# Valley offset and mass ratio from Gamma-valley electron fractions

A direct gap puts the Γ minimum below the L minima, but it does not by itself put most electrons in Γ. The division also depends on the densities of states. Fractions taken at several temperatures therefore carry information on two parameters: the energy offset and the mass ratio.

## Problem

Consider a model layer of direct-gap $\mathrm{Ge}_{0.88}\mathrm{Sn}_{0.12}$ with biaxial strain in the (001) plane. A valley-population analysis around 100 K returns the fraction $f$ of conduction electrons in the Γ valley. The readings below were made for this exercise and rounded to three decimals.

| $T$ (K) | $f$ |
|---:|---:|
| 80 | 0.604 |
| 90 | 0.477 |
| 100 | 0.389 |
| 110 | 0.311 |
| 120 | 0.263 |

Each reading has a standard error $\sigma_f$ = 0.005, which includes rounding. The errors are independent with zero mean, and the temperatures are taken as free of error.

Find

- the offset $D=E_\Gamma-E_L$, negative for a direct gap;
- the ratio $r=m_L/m_\Gamma$, where each $m$ is the density-of-states mass of a single valley;
- the standard errors of both.

**Premises.** The bands are parabolic and the electrons nondegenerate. They occupy one Γ valley and four L valleys in thermal equilibrium. The four L axes make equal angles with [001], so this strain leaves the L valleys equivalent. Over the temperature range, $D$ and $r$ are constant.

## Step 1: from valley densities to a straight line

With spin included, a valley with minimum $E_v$ and mass $m_v$ has the density of states

$$g_v(E)=\frac{1}{2\pi^2}\left(\frac{2m_v}{\hbar^2}\right)^{3/2}\sqrt{E-E_v}.$$

For nondegenerate electrons the occupation is $\exp[(E_F-E)/kT]$, where $E_F$ is the Fermi level. Integration over energy gives

$$n_v=2\left(\frac{m_vkT}{2\pi\hbar^2}\right)^{3/2}\exp\left(\frac{E_F-E_v}{kT}\right).$$

The Fermi level cancels from the fraction:

$$f=\frac{n_\Gamma}{n_\Gamma+4n_L}=\frac{1}{1+4r^{3/2}\exp(D/kT)}.$$

Here $n_L$ is the density in one L valley. The factor 4 counts the valleys, so $m_L$ must not contain that factor again.

Now take the logarithm of the L-to-Γ population ratio. With $T_0$ = 100 K, define

$$y=\ln\frac{1-f}{f},\qquad u=\frac{T_0}{T},\qquad a=\ln(4r^{3/2}),\qquad \delta=\frac{D}{kT_0}.$$

The model becomes the straight line

$$y=a+\delta u.$$

Its slope gives the offset and its intercept gives the mass ratio.

## Step 2: weight the readings

Since $dy/df=-1/[f(1-f)]$, a reading error becomes, to first order,

$$\sigma_{y,i}=\frac{\sigma_f}{g_i},\qquad g_i=f_i(1-f_i).$$

The least-squares weights are $w_i=1/\sigma_{y,i}^2=g_i^2/\sigma_f^2$. They are computed from the readings and then held fixed.

| $T$ (K) | $u$ | $y$ | $\sigma_y$ |
|---:|---:|---:|---:|
| 80 | 1.250 | -0.422 | 0.0209 |
| 90 | 1.111 | 0.092 | 0.0200 |
| 100 | 1.000 | 0.452 | 0.0210 |
| 110 | 0.909 | 0.795 | 0.0233 |
| 120 | 0.833 | 1.030 | 0.0258 |

## Step 3: solve for the parameters

Let

$$W=\sum_i w_i,\quad \bar u=\frac{1}{W}\sum_i w_iu_i,\quad \bar y=\frac{1}{W}\sum_i w_iy_i,\quad Q=\sum_i w_i(u_i-\bar u)^2.$$

Minimizing $\chi^2=\sum_i w_i(y_i-a-\delta u_i)^2$ gives

$$\delta=\frac{1}{Q}\sum_i w_i(u_i-\bar u)(y_i-\bar y),\qquad a=\bar y-\delta\bar u.$$

The readings yield $\delta$ = −3.50 and $a$ = 3.96. Converting back,

$$D=kT_0\delta,\qquad r=\left(\frac{e^a}{4}\right)^{2/3},$$

so $D$ = −30.1 meV and $r$ = 5.56.

The minimum is $\chi^2$ = 2.09. Five readings and two fitted parameters leave 3 degrees of freedom, so the expected value for the stated errors is 3. The scatter about the line is below that expectation.

## Step 4: carry the reading errors through

Because $\sum_i w_i(u_i-\bar u)=0$, the slope responds to a change in one $y_i$ as

$$\frac{\partial\delta}{\partial y_i}=\frac{w_i(u_i-\bar u)}{Q}.$$

Each $y_i$ has variance $1/w_i$. Adding the independent contributions gives

$$\sigma_\delta^2=\sum_i\frac{w_i(u_i-\bar u)^2}{Q^2}=\frac{1}{Q}.$$

The errors of $\bar y$ and $\delta$ are uncorrelated, again because the centered weighted sum vanishes. From $a=\bar y-\delta\bar u$ it follows that

$$\sigma_a^2=\frac{1}{W}+\frac{\bar u^2}{Q},\qquad \operatorname{cov}(a,\delta)=-\frac{\bar u}{Q}.$$

The second term in $\sigma_a^2$ is the larger one here: the intercept is an extrapolation to $u=0$, outside the measured interval. To first order,

$$\sigma_D=\frac{kT_0}{\sqrt Q},\qquad \sigma_r=\frac{2}{3}\,r\,\sigma_a.$$

The inferred parameters are therefore

- $D$ = -30.1 ± 0.6 meV;
- $r$ = 5.56 ± 0.27.

The correlation coefficient of $a$ and $\delta$ is −0.991. A fit with a more negative offset thus tends to come with a larger mass ratio.

This correlation matters when the fitted line is used to predict a fraction. At $T_0$, where $u=1$, the fit gives $f$ = 0.386. Its standard error is

$$\sigma_{f,\mathrm{fit}}=f(1-f)\sqrt{\frac{1}{W}+\frac{(1-\bar u)^2}{Q}},$$

or 0.0024. Omitting the covariance would give 0.024. Report the covariance together with the two parameter errors.

## Step 5: carry a common offset through

Suppose instead that every reading is too high by the same small amount $\eta$. Each $y_i$ then shifts by $-\eta/g_i$, and the fitted parameters shift by

$$\Delta\delta=-\frac{\eta}{Q}\sum_i\frac{w_i(u_i-\bar u)}{g_i},\qquad \Delta a=-\frac{\eta}{W}\sum_i\frac{w_i}{g_i}-\bar u\,\Delta\delta.$$

For $\eta=\sigma_f$, the shift of $D$ is 0.092 meV and that of $r$, to first order, is −0.12. Both are smaller in magnitude than the corresponding standard errors. Such an offset is shared by all readings, so repeating the series does not average it away.

## Step 6: test what the line can identify

Relax the premise of constant $D$ and let $D(T)=D_0+\beta T$. Then

$$y=\left[\ln(4r^{3/2})+\frac{\beta}{k}\right]+\frac{D_0}{kT}.$$

This is still a straight line in $1/T$. The slope gives $D_0$, while $\beta$ merges with the mass ratio in the intercept. If $r_{\mathrm{fit}}$ and $D_{\mathrm{fit}}$ denote the constant-offset results, the parameters with drift are

$$r=r_{\mathrm{fit}}\exp\left(-\frac{2\beta}{3k}\right),\qquad D(T_0)=D_{\mathrm{fit}}+\beta T_0.$$

For an assumed drift $\beta$ = −0.01 meV/K, they become $r$ = 6.00 and $D(T_0)$ = −31.1 meV. Every fitted fraction stays the same, so a small $\chi^2$ cannot confirm that $D$ is constant. An independent value of $\beta$ or of $r$ is needed to separate the two.

## Reading the result

With constant $D$, the fit at $T_0$ gives a Boltzmann factor $e^\delta$ = 0.0303 and a density-of-states factor $4r^{3/2}$ = 52.4. Their product, the L-to-Γ population ratio, is 1.59. More than half of the electrons are in the L valleys although Γ is lower in energy.

The populations are equal when $y=0$, which gives

$$T_{1/2}=-\frac{D}{k\ln(4r^{3/2})}.$$

For the fitted layer this temperature is 88.3 K. Below it, Γ holds the majority; above it, the L valleys do. The sign of $D$ identifies the lowest valley, while the sign of $y$ identifies the more populated valley group.

The Γ fraction falls steadily with temperature and passes through one half at $T_{1/2}$, between the readings at 80 K and 90 K. All five readings lie close to the curve, which is the fitted $f(T)$ with $D$ = -30.1 meV and $r$ = 5.56 held constant.

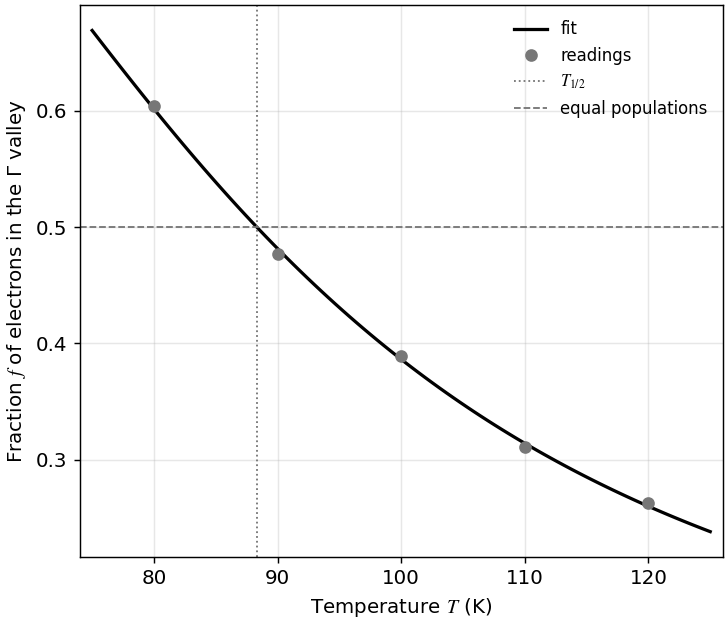

